MINIMUM DONOR DOSE OF A THIN FLOATING GATE

A floating gate that is doped n-type can lose its conducting interior while the cell is being programmed. This guide derives the donor dose that prevents it. Cover the text below each question marked PREDICT, answer it, and then read on.

The result to be derived is this. An n-type floating gate of thickness t_FG and donor density N_D keeps an undepleted layer under a programming field E_ox if and only if

N_D t_FG > ε_ox E_ox / q.

The left side is the donor dose, the number of donors per unit area of the gate. The right side is the number of elementary charges per unit area on which the oxide field ends.

1. CONVENTIONS AND PREMISES

The layers lie flat: channel at the bottom, then tunnel oxide, floating gate, interpoly dielectric, and control gate on top. The coordinate x points upward. It is zero at the lower face of the floating gate and t_FG at the upper face.

The elementary charge q is positive, so an electron carries −q. The permittivity ε_ox is the absolute one, in farads per metre. All charges are counted per unit area of the gate unless they are called densities.

Fields are counted positive when they point downward, from the control gate toward the channel. D(x) denotes the downward component of the electric displacement. E_ox is the downward field in the tunnel oxide where it meets the floating gate, and D_ox = ε_ox E_ox.

The premises are:

(a) Everything varies along x alone. The donors are uniform and all ionized. The gate contains no other fixed charge, and its two faces carry none.

(b) The polarity is that of programming by electron injection from the channel: E_ox > 0.

(c) The displacement just above the upper face, D_top, also points downward or vanishes: D_top ≥ 0.

(d) The deep-depletion approximation applies. There are no holes. At each height inside the gate the electron density is either zero (depleted) or N_D (undepleted, hence neutral). Any further electrons form a sheet of zero thickness at the upper face, with n_s ≥ 0 electrons per unit area.

(e) The electrons in the gate are at rest, and the charge of electrons in transit is left out.

2. WHICH FACE IS DEPLETED?

PREDICT: the field points downward at both faces. Toward which face do the electrons of the gate move?

The force on an electron is opposite to the field, so it points upward. Electrons leave the region next to the tunnel oxide and collect at the upper face. What stays behind at the bottom is the positive charge of the donors, with density qN_D.

This fits the field picture. The downward field lines in the tunnel oxide must start on positive charge. When the gate supplies that charge, it does so with donors that have lost their electrons.

3. GAUSS'S LAW INSIDE THE GATE

PREDICT: going upward through depleted material, does the downward displacement D grow or shrink?

Gauss's law in one dimension says that the upward component of the displacement changes with x at a rate equal to the charge density ρ. The upward component is −D, so

dD/dx = −ρ.

Depleted material has ρ = qN_D, and undepleted material has ρ = 0. Therefore

dD/dx = −qN_D where the gate is depleted,
dD/dx = 0 where it is undepleted.

D shrinks on the way up through depleted material and stays constant elsewhere. It never increases with x inside the gate.

The starting value follows from the lower face. By premise (a) that face carries no charge of its own, so the displacement is continuous across it:

D(0) = D_ox = ε_ox E_ox.

The permittivity of the gate material has not been needed, because the displacement was followed and not the field.

4. WHAT AN UNDEPLETED LAYER DEMANDS

PREDICT: what is the value of D inside an undepleted layer?

It is zero. Such a layer contains mobile electrons, and a field would set them in motion. Premise (e) says they are at rest, so the field vanishes there, and D with it.

It follows at once that the material next to the tunnel oxide is depleted, since D_ox > 0 there.

5. WHAT THE UPPER FACE DEMANDS

Let D_in be the value of D inside the gate just below the electron sheet. The sheet has charge −q n_s. Applying dD/dx = −ρ across it gives

D_top − D_in = q n_s.

PREDICT: can D_in be negative?

There are two cases.

If n_s = 0, then D_in = D_top, which is not negative by premise (c).

If n_s > 0, suppose that D_in were negative. The field just below the sheet would then point upward, and the force on an electron there would point downward, away from the face. The sheet would not be at rest, against premise (e).

So in both cases

D_in ≥ 0.

Together with section 3 this fixes the shape of the profile. D starts at D_ox, never increases on the way up, and ends at a value that is not below zero.

6. THE CRITERION, FIRST DIRECTION

Assume that an undepleted layer of non-zero thickness exists.

PREDICT: how thick is the depleted part of the gate?

In the undepleted layer D = 0. Above it D cannot increase, and it cannot end below zero, so it stays at zero up to the sheet. A depleted region above the layer would make D fall further, so there is none. The gate therefore has one depleted region, from x = 0 to some height W, and everything above W is undepleted.

Integrating dD/dx = −qN_D from the lower face gives, for 0 ≤ x ≤ W,

D(x) = ε_ox E_ox − qN_D x.

The condition D(W) = 0 then yields

W = ε_ox E_ox / (qN_D).

The undepleted layer has the thickness t_FG − W. Since this was assumed to be greater than zero, W < t_FG. Multiplying by N_D gives

N_D t_FG > ε_ox E_ox / q.

The condition is thus necessary.

7. THE CRITERION, SECOND DIRECTION

Now assume the inequality and ask whether an undepleted layer must exist.

PREDICT: suppose the whole gate were depleted in spite of a sufficient dose. Which earlier statement would break?

With depletion throughout, the integration runs over the full thickness:

D_in = ε_ox E_ox − qN_D t_FG.

The assumed inequality makes the right side negative. This contradicts D_in ≥ 0 from section 5. Hence the gate is not depleted throughout, and the condition is sufficient as well.

At equality, W = t_FG and the undepleted layer has shrunk to zero thickness. The minimum dose is therefore a bound that has to be exceeded:

S_min = ε_ox E_ox / q.

8. A SECOND ROUTE: LET THE ENERGY DECIDE

The same depletion depth follows from an energy argument that does not assume zero field in the neutral layer. Keep the charges outside the gate fixed, and with them D_ox and D_top. Consider trial states in which the gate is depleted from 0 to w and neutral from w to t_FG, while the electrons removed from the lower part sit in the sheet at the upper face.

PREDICT: what is D in the neutral part of a trial state?

It is constant there and equals D_ox − qN_D w. The trial state need not be at rest, so this value may differ from zero.

Let ε_s be the permittivity of the gate material. The field energy per unit area inside the gate is

U(w) = [ ∫₀^w (D_ox − qN_D x)² dx + (D_ox − qN_D w)² (t_FG − w) ] / (2ε_s).

Differentiate term by term. The integral contributes (D_ox − qN_D w)². The second term contributes −(D_ox − qN_D w)² from its last factor and −2qN_D (D_ox − qN_D w)(t_FG − w) from the square. The two squares cancel, which leaves

dU/dw = −(qN_D/ε_s) (D_ox − qN_D w)(t_FG − w).

PREDICT: where does w stop?

As long as w is smaller than both W = D_ox/(qN_D) and t_FG, the derivative is negative, and the energy falls when more electrons move up. If W < t_FG, the derivative changes sign at w = W and is positive between W and t_FG. The minimum lies at w = W, and a neutral layer remains. If W ≥ t_FG, the energy falls all the way to w = t_FG, and no neutral layer remains.

The permittivity ε_s scales the energy but does not move the minimum. The criterion is the same as before.

9. WHERE ARE THE ELECTRONS?

PREDICT: does a gate that is depleted throughout contain no electrons?

Count them. Let Q be the net charge of the gate per unit area. Gauss's law applied to the whole gate gives

Q = D_ox − D_top.

The same charge is that of the donors minus that of all electrons, so the number of electrons per unit area is N_D t_FG − Q/q.

When the interior is depleted throughout, these electrons can sit in the sheet alone:

n_s = N_D t_FG − Q/q.

For a neutral gate, Q = 0 and n_s = N_D t_FG. The interior is empty, yet the gate has lost no electron. They have all been pressed against the interpoly dielectric.

PREDICT: now store m additional electrons per unit area and hold E_ox at the same value. Does the undepleted layer become thicker?

It does not. Its thickness t_FG − ε_ox E_ox/(qN_D) does not contain m. Take a gate whose dose exceeds the minimum and that was neutral before. Then Q = −qm, and the displacement above the gate is D_top = D_ox + qm. Since D_in = 0, the sheet holds

n_s = D_top/q = ε_ox E_ox/q + m.

All the additional electrons are in the sheet. At a given oxide field, stored electrons are no substitute for donors.

10. WHAT PREMISE (c) CONTRIBUTES

Suppose that the displacement above the gate points upward instead, with magnitude B, so that D_top = −B and B > 0. Field lines then leave the gate through both faces.

PREDICT: how does the required dose change?

A sheet at the upper face would now have D_in = −B − q n_s < 0 below it. That field drives electrons away from the face, so n_s = 0. Across the gate, D falls from D_ox to −B, and each part of this fall needs depleted donors. The total depleted thickness is (D_ox + B)/(qN_D). An undepleted layer of non-zero thickness then requires

N_D t_FG > (ε_ox E_ox + B)/q.

The dose ε_ox E_ox/q must still be exceeded, but exceeding it no longer suffices. Premise (c) is what makes the simple condition sufficient.

11. THREE WAYS TO READ THE RESULT

The inequality contains three quantities that a designer can set. Solving for each in turn gives:

for a given density and field, t_FG > ε_ox E_ox/(qN_D);
for a given thickness and field, N_D > ε_ox E_ox/(q t_FG);
for a given gate, E_ox < qN_D t_FG/ε_ox.

PREDICT: the gate is thinned to half its thickness at the same field. What must happen to the minimum donor density?

It doubles, because the minimum dose S_min depends on the oxide permittivity and the field and not on the thickness.

12. NUMERICAL ILLUSTRATION

Take a model floating gate of thickness t_FG = 20 nm with N_D = 5 × 10¹⁸ donors per cubic centimetre. The tunnel oxide has an assumed relative permittivity of 3.9, and the programming field is an assumed 1 V/nm. The premises of section 1 hold, including D_top ≥ 0.

PREDICT: is this gate on the safe side of the criterion?

The available dose is

N_D t_FG = 1.00 × 10¹³ cm⁻².

The dose that must be exceeded is

S_min = ε_ox E_ox/q = 2.16 × 10¹³ cm⁻².

The available dose is 0.464 times the minimum, which is less than one. The model gate keeps no undepleted layer at this field.

The minimum donor density falls as the gate gets thicker, and at every thickness it is lower for the weaker oxide field. The curves show ε_ox E_ox/(q t_FG) against t_FG for fields of 1 V/nm and 0.25 V/nm, with the relative permittivity of the oxide held at 3.9. The point for the model gate lies below the upper curve and above the lower one, so of these two fields only the weaker leaves it an undepleted layer.

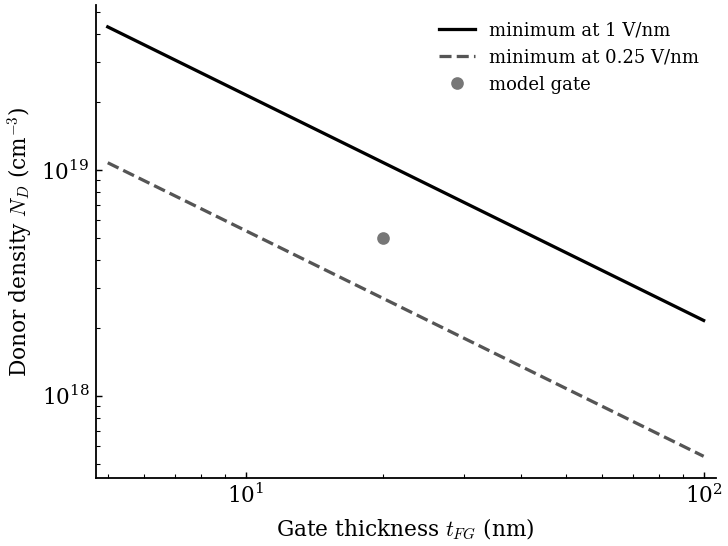

The three readings of section 11 show what would restore the layer, with one quantity changed at a time:

thickness above 43.1 nm, or
donor density above 1.08 × 10¹⁹ cm⁻³, or
oxide field below 0.464 V/nm.